# Kirkendall cavity in a fully reacted core–shell particle

**The statement.** A sphere of element A with radius $r_0$ lies inside a concentric silicon shell of outer radius $b_0$ and reacts to the silicide $\mathrm{A}_n\mathrm{Si}$. Under the premises below, full reaction leaves a cavity of radius $r_0$ inside a silicide shell of outer radius

$$R=r_0\left[1+\frac{V_f}{nV_{\rm core}}\right]^{1/3}. \tag{1}$$

Here $n$ is the number of core atoms per formula unit, $V_f$ the volume per formula unit of the silicide, and $V_{\rm core}$ the volume per atom of the pure core element. The volume per atom of silicon is written $V_{\rm Si}$.

**The premises, spelled out.**

1. *One product.* The silicide forms a dense, spherically symmetric layer between an inner wall $r=a(t)$ and an outer front $r=s(t)$, starting from $a=s=r_0$. Neither element dissolves in the other, and no atoms leave the particle. The three volumes are constant, and vacancies within the solids are taken as so dilute that they drop out of the atom and volume balances.
2. *One moving species.* A crosses the layer by exchanging places with vacancies on its own sublattice. Silicon does not move relative to the silicide lattice.
3. *Vacancies collect inside.* Lattice sites are neither created nor destroyed within the layer. Vacancies that reach the wall end as empty space inside it, and the remaining core keeps supplying A to the whole wall.
4. *No relaxation.* Silicide, once formed, does not deform.
5. *Yielding silicon.* The unreacted silicon stays in contact with the front and changes shape at constant volume, without voids. There is enough of it to consume the core.

Velocities and radial fluxes are positive outward. The silicide lattice has velocity $v$ relative to the centre. The fluxes $J_{\rm A}$ and $J_{\rm Si}$, in atoms per area and time, are measured relative to that lattice. A dot denotes a time derivative. The fraction of core atoms that have entered the silicide is $x$, and two volume ratios recur:

$$\beta=\frac{V_f}{nV_{\rm core}},\qquad \gamma=\frac{V_{\rm Si}}{nV_{\rm core}}.$$

They are the volumes of silicide made and of silicon used per unit volume of core consumed.

**Counting atoms gives a difference of cubes.** The core starts with $N_0=4\pi r_0^3/(3V_{\rm core})$ atoms. At reacted fraction $x$ there are $xN_0/n$ formula units, and they fill the layer:

$$\frac{4\pi}{3}\left(s^3-a^3\right)=\frac{xN_0}{n}V_f,\qquad\text{so}\qquad s^3-a^3=\beta x\,r_0^3. \tag{2}$$

This is one equation for two radii. At $x=1$ it is satisfied by a compact sphere with $a=0$ and $s=\beta^{1/3}r_0$ as well as by the hollow shell of Eq. (1). The position of the wall has to come from the motion of the lattice and of the atoms.

**Constant density is weaker than rigidity.** Sites are conserved within the layer and their density is constant, so the lattice velocity has no divergence:

$$\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2v\right)=0,\qquad v=\frac{C(t)}{r^2}.$$

A negative $C$ would shrink the hollow interior without changing the density anywhere. Such a flow has the radial strain rate $\partial v/\partial r=-2C/r^3$ and two tangential strain rates $v/r=C/r^3$. Their sum vanishes, but each is nonzero unless $C=0$. Premise 4 forbids deformation and therefore sets $C=0$ and $v=0$. This is where the absence of relaxation enters.

**Why the wall stays at $r_0$.** A lattice at rest could still grow inward by adding formula units at its wall. Each would need a silicon atom, so the balance to examine is that of silicon. Its density in the layer is $1/V_f$, and its flux relative to the moving wall is $J_{\rm Si}+(v-\dot a)/V_f$. There is no silicon on the inner side, so this flux vanishes:

$$\dot a=v+V_fJ_{\rm Si}(a). \tag{3}$$

The first term is zero by premise 4 and the second by premise 2. Hence $a=r_0$ throughout the reaction: the wall marks the original surface of the core.

**Where the new silicide goes.** The density of A in the layer is the constant $n/V_f$. With $v=0$, conservation of A then makes the current $I=4\pi r^2J_{\rm A}$ independent of $r$. This current is fed by the core, so $I=N_0\dot x$. No A passes beyond the front, which means that the flux relative to the front, $J_{\rm A}-n\dot s/V_f$, vanishes there. Thus

$$4\pi s^2\dot s=\frac{V_f}{n}I=\frac{V_f}{n}N_0\dot x. \tag{4}$$

Integration from $s=r_0$ at $x=0$ gives

$$s=r_0(1+\beta x)^{1/3}, \tag{5}$$

in agreement with Eq. (2) for $a=r_0$. Setting $x=1$ gives $s=R$ and proves Eq. (1).

**What volume a vacancy delivers.** Each silicon atom that joins the silicide at the front adds $n$ sites to the A sublattice. Atoms from behind fill these sites, which sends $n$ vacancies inward. Every jump exchanges an atom with a vacancy, so the vacancy flux is $J_{\rm V}=-J_{\rm A}$, and by premise 3 the whole vacancy current reaches the wall.

There each vacancy is filled by an atom taken from the core. The space freed is that atom's volume in the core, $V_{\rm core}$, whereas the silicide added at the front per transferred atom has volume $V_f/n$. Subtracting the remaining core from the fixed volume within the wall gives the empty volume

$$\Omega=\frac{4\pi}{3}r_0^3-(1-x)N_0V_{\rm core}=\frac{4\pi}{3}r_0^3\,x. \tag{6}$$

For $0<x<1$ this fixes the amount of empty space and leaves its shape open. At $x=1$ the entire interior of the wall is empty, so the cavity is a sphere of radius $r_0$, whatever the value of $\beta$.

**The silicon has to move.** Follow an unreacted silicon atom from its initial radius $r_i$ to its present radius $r$. The silicon between it and the front is what originally lay between $r_0$ and $r_i$, less the consumed volume $xN_0V_{\rm Si}/n$:

$$r^3-s^3=r_i^3-r_0^3-\gamma x\,r_0^3.$$

Inserting Eq. (5) gives

$$r^3=r_i^3+(\beta-\gamma)\,x\,r_0^3. \tag{7}$$

The front reaches this atom when $r=s$, that is, when $r_i^3=r_0^3(1+\gamma x)$. The requirement of enough silicon, and the final outer radius $b$ of the particle, are therefore

$$b_0\ge b_{\min}=r_0(1+\gamma)^{1/3},\qquad b=\left[b_0^3+(\beta-\gamma)r_0^3\right]^{1/3}. \tag{8}$$

For $b_0=b_{\min}$ no silicon remains and $b=R$. For a thicker shell, $R$ is the radius of a buried interface.

By the time a spherical sheet of silicon is consumed, its circumference has been stretched by the factor

$$\lambda=\frac{s}{r_i}=\left(\frac{1+\beta x}{1+\gamma x}\right)^{1/3}. \tag{9}$$

For $x>0$ this differs from 1 whenever $V_f\ne V_{\rm Si}$. Rigidity can then be imposed on the silicide but not on the silicon as well, which is the reason for premise 5.

**The end is reached in a finite time.** No rate law has entered so far. For diffusion control, add the premise that the vacancy concentration $c$ obeys Fick's law, $J_{\rm V}=-D\,\partial c/\partial r$, with constant $D$. Let $c$ be held at fixed values on the two faces, higher at the front by $\Delta c$. Then $\partial c/\partial r=I/(4\pi Dr^2)$, and integration across the layer gives

$$\Delta c=\frac{I}{4\pi D}\left(\frac1{r_0}-\frac1s\right),\qquad I=4\pi D\,\Delta c\,\frac{r_0s}{s-r_0}.$$

With $k=V_fD\,\Delta c/n$, Eq. (4) becomes $s(s-r_0)\dot s=kr_0$. Integrating from $s=r_0$ at $t=0$,

$$t=\frac{1}{kr_0}\left[\frac{s^3-r_0^3}{3}-\frac{r_0(s^2-r_0^2)}{2}\right]=\frac{(s-r_0)^2(2s+r_0)}{6kr_0}. \tag{10}$$

For $s-r_0\ll r_0$ this reduces to the parabolic law $(s-r_0)^2=2kt$, which fixes the convention for $k$. The core is used up at the finite time $t_f$ obtained by putting $s=R$. The constant $k$ sets this time and does not appear in the final radii.

**What the single moving species decides.** Keep the rigid lattice, but let a constant fraction $\varphi$ of the formula units form at the wall from silicon that diffuses inward. The silicon current is then $4\pi a^2J_{\rm Si}=-\varphi N_0\dot x/n$, and Eq. (3) integrates to

$$a^3=r_0^3(1-\varphi\beta x).$$

Subtracting the remaining core leaves the empty volume $\tfrac{4\pi}{3}r_0^3x(1-\varphi\beta)$, so this solution requires $\varphi\beta\le1$. The final cavity radius is $r_0(1-\varphi\beta)^{1/3}$. It equals $r_0$ for $\varphi=0$, which is premise 2, and is smaller for any positive $\varphi$.

**Numerical illustration: a Ni core in a Si shell forming Ni₂Si.** Take $n=2$, a core radius $r_0$ = 20 nm and an initial outer radius $b_0$ = 30 nm. The model assumes that the premises hold with Ni as the moving species. Its assumed round parameters are $V_{\rm core}$ = 11 Å³, $V_{\rm Si}$ = 20 Å³, $V_f$ = 33 Å³ and $k$ = 1 nm²/s, and the results below belong to this model.

The volume ratios are $\beta$ = 1.50 and $\gamma$ = 0.909. Equation (8) gives $b_{\min}$ = 24.8 nm, which is less than $b_0$, so all 3.05 × 10⁶ core atoms can react. By Eq. (10) this takes $t_f$ = 31.6 s.

The last silicon to react has been stretched by $\lambda$ = 1.09, and the particle has grown to $b$ = 31.7 nm. Its outer surface encloses an additional $\beta-\gamma$ = 0.591 initial core volumes, while the solids have lost $1+\gamma-\beta$ = 0.409 core volumes. The two add up to one core volume, the empty space of Eq. (6).

The radii of the wall, the front and the outer surface are plotted against time up to $t_f$, for $r_0$ = 20 nm, $b_0$ = 30 nm and $k$ = 1 nm²/s. The wall stays at $r_0$, while the front advances to $R$ = 27.1 nm and the unreacted silicon is pushed outward. The front follows the parabolic law $s=r_0+\sqrt{2kt}$ at first and falls behind it as the layer thickens.

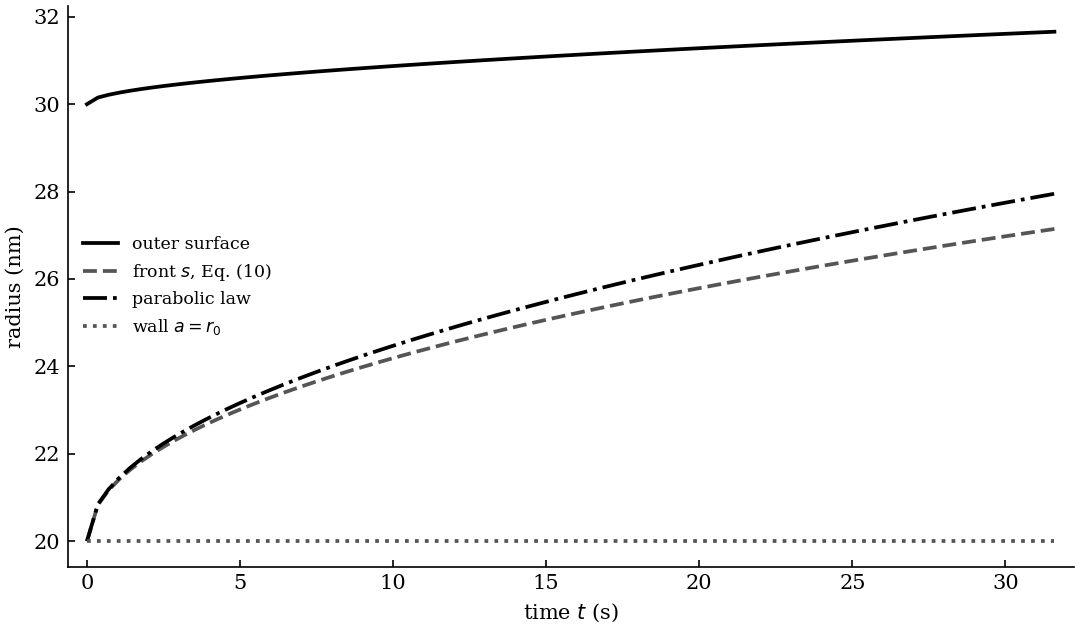

The final particle has a cavity of radius 20 nm, a silicide shell 7.14 nm thick with outer radius $R$ = 27.1 nm, and a cover of unreacted silicon 4.51 nm thick.